Problem

A virtual metrology model predicts the sheet resistance at the centre of a sputtered TiN film from the power, pressure and gas-flow traces of the deposition tool. The reference gauge is a four-point probe. A session is one loading of a wafer with one landing of the probes. The data are made up for the exercise and count as population values, except in (e). The unit Ω/sq is the ohm, labelled to mark a sheet resistance.

• Standard deviation of single readings over production wafers: σy = 1.20 Ω/sq.
• Standard deviation of the difference between two readings of one wafer in separate sessions: d₁ = 0.70 Ω/sq.
• The same within one session: d₀ = 0.30 Ω/sq.
• Root-mean-square (rms) difference between prediction and single reading on fresh wafers, which took no part in the fit: 0.65 Ω/sq.

(a) Find the ceiling that the gauge sets on R² against single readings.
(b) Find the model's rms error and R² against the true sheet resistance.
(c) Can averaging the readings raise R² to a target q = 0.90?
(d) How does the relation between observed and true error change on the n = 60 training wafers of a least-squares fit with p = 12 coefficients? How does it change on fresh wafers if the gauge has an assumed offset b = 0.30 Ω/sq?
(e) Find the standard error of the true mean squared error if the data come from N = 100 fresh wafers and, on other wafers, L = 30 pairs of readings in separate sessions.

Solution, in margin comments

On the premises. Write a reading as Y = T + e, where T is the true sheet resistance, unchanged by measuring. Split the gauge error as e = s + r. The part s is drawn anew for each session and the part r for each reading. These draws have zero mean and are independent of one another, of T and of the tool traces. Different wafers have different sessions, and all variances are finite. With σm² the variance of e, independence gives

σm² = σs² + σr², σy² = σT² + σm².

On where σm² comes from. T cancels in the difference of two readings of one wafer. Across sessions two independent errors remain, so d₁² = 2σm². Within a session s cancels too, so d₀² = 2σr². Hence

σm² = d₁²/2 = 0.2450 (Ω/sq)²,
σr² = d₀²/2 = 0.0450 (Ω/sq)²,
σs² = σm² − σr² = 0.2000 (Ω/sq)²,
σT² = σy² − σm² = 1.1950 (Ω/sq)².

On the cross term. Let Ŷ be the prediction and E the population mean. Define the observed and true mean squared errors as Mobs = E[(Y − Ŷ)²] and Mtrue = E[(T − Ŷ)²]. Square Y − Ŷ = (T − Ŷ) + e and average. Since E[eT] = 0 and E[eŶ] = Cov(e, Ŷ),

Mobs = Mtrue + σm² − 2 Cov(e, Ŷ). (1)

On a fresh wafer Ŷ is built from that wafer's traces and from other wafers' data, all independent of its e. The covariance vanishes, leaving

Mtrue = Mobs − σm². (2)

Neither normal errors nor a linear or unbiased model entered this step.

On the ceiling, part (a). Define R²obs = 1 − Mobs/σy². Inserting (2) and using Mtrue ≥ 0,

R²obs = C − Mtrue/σy² ≤ C, where C = 1 − σm²/σy² = σT²/σy². (3)

Here C = 1 − 0.2450 (Ω/sq)² / 1.4400 (Ω/sq)² = 0.830.

On reaching it. For a fixed model Ŷ(x) of the traces x, split T − Ŷ into T − E[T|x] and E[T|x] − Ŷ. The first part has zero mean at each x, so the cross term drops out:

Mtrue = E[Var(T|x)] + E[(E[T|x] − Ŷ)²].

A better fit lowers the second term and leaves the first. Equality in (3) therefore requires both that the traces determine T and that the model reproduce this dependence.

On the gauge predicting itself. Two readings from separate sessions have covariance σT², so their correlation coefficient, unsquared, equals C. Used as a prediction of the other, one reading has Mtrue = σm² and scores R²obs = 1 − 2σm²/σy² = 0.660. This lies below the ceiling because both readings carry noise.

On the true error, part (b). With Mobs = 0.4225 (Ω/sq)², the model scores R²obs = 0.707. Equation (2) gives

Mtrue = (0.4225 − 0.2450) (Ω/sq)² = 0.1775 (Ω/sq)².

The true rms error is 0.421 Ω/sq, smaller than the σm = 0.495 Ω/sq of a single reading. The ceiling thus limits the score against the gauge while allowing predictions closer to T than the gauge's own readings.

On the matching R². Define R²true = 1 − Mtrue/σT², with σT² in the denominator. By (3), R²obs = (σT² − Mtrue)/σy², so

R²obs = C · R²true. (4)

Hence R²true = 0.707/0.830 = 0.851.

On averaging, part (c). The mean of k sessions with j readings each contains k draws of s and jk draws of r. Its error variance is v = (σs² + σr²/j)/k. Averaging also lowers the total variance, to σT² + v, so the ceiling becomes σT²/(σT² + v). It reaches q when

v ≤ σT²(1 − q)/q = 0.133 (Ω/sq)².

In one session v exceeds σs², which is already above this limit; as j grows the ceiling approaches 0.857. With one reading per session the condition is k ≥ qσm²/[(1 − q)σT²] = 1.85. So 2 sessions suffice, giving a ceiling of 0.907.

On what averaging leaves unchanged. With the model held fixed, R²true stays the same. By (4) the score against that average is 0.772, and as k grows it approaches 0.851, below the target. Reaching q takes a better model as well as a quieter reference.

R² against the averaged readings is plotted as a function of their number, treated as continuous, with σT², σs², σr² and Mtrue held at the values found above. With one reading per session the ceiling starts at 0.830 and exceeds the target q = 0.90 from 2 sessions on, whereas repeats within one session only bring it towards 0.857. The model's score over separate sessions rises from 0.707 towards R²true = 0.851 and never reaches the target.

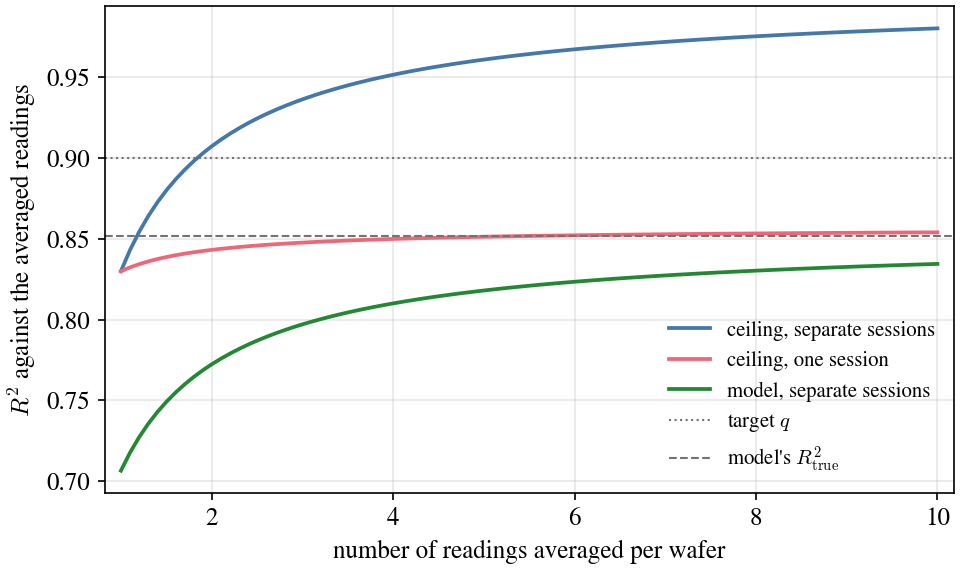

On the word "fresh", part (d). Let X be the n × p matrix of regressors formed from the training traces, held fixed and of rank p. Least squares gives the vector of fitted values Ŷ = HY, where H = X(XᵀX)⁻¹Xᵀ is a projection of trace p. Each fitted value contains its own reading, and Cov(eᵢ, Ŷᵢ) = Hᵢᵢσm². Averaging (1) over the training wafers gives

Mobs = Mtrue + σm²(1 − 2p/n).

Subtracting σm² would understate the true error on these wafers by 2pσm²/n = 0.0980 (Ω/sq)². If T is linear in the regressors, the residual vector is e − He and Mobs = σm²(1 − p/n). Then 1 − Mobs/σy² = 0.864, above the ceiling for fresh wafers.

On the words "zero mean". With Y = T + b + e, the offset changes none of σy, d₀ and d₁. Equation (2) now holds with T + b in place of T, so the ceiling stands and Mobs − σm² = E[(T + b − Ŷ)²]. Suppose the model is unbiased against the gauge, E[T + b − Ŷ] = 0. Squaring T − Ŷ = (T + b − Ŷ) − b and averaging gives

Mtrue = Mobs − σm² + b².

For the assumed offset the true rms error is 0.517 Ω/sq.

On finite samples, part (e). Return to b = 0, and take the residuals and pair differences to be independent, normal and of zero mean. Estimate Mtrue as the mean of the N squared residuals minus half the mean of the L squared differences. A zero-mean normal variable z of variance w has E[z⁴] = 3w², so Var(z²) = 2w². The variances of the two means add, and the standard error is

√(2Mobs²/N + 2σm⁴/L) = 0.0870 (Ω/sq)²,

which is 49 % of Mtrue.

On whether the model beats the gauge. Its advantage in (b) is σm² − Mtrue = 2σm² − Mobs = 0.0675 (Ω/sq)². The estimate of σm² enters with a factor 2, so the standard error of this advantage is √(2Mobs²/N + 8σm⁴/L) = 0.140 (Ω/sq)². At these sample sizes the model's advantage over a single reading is less than one standard error.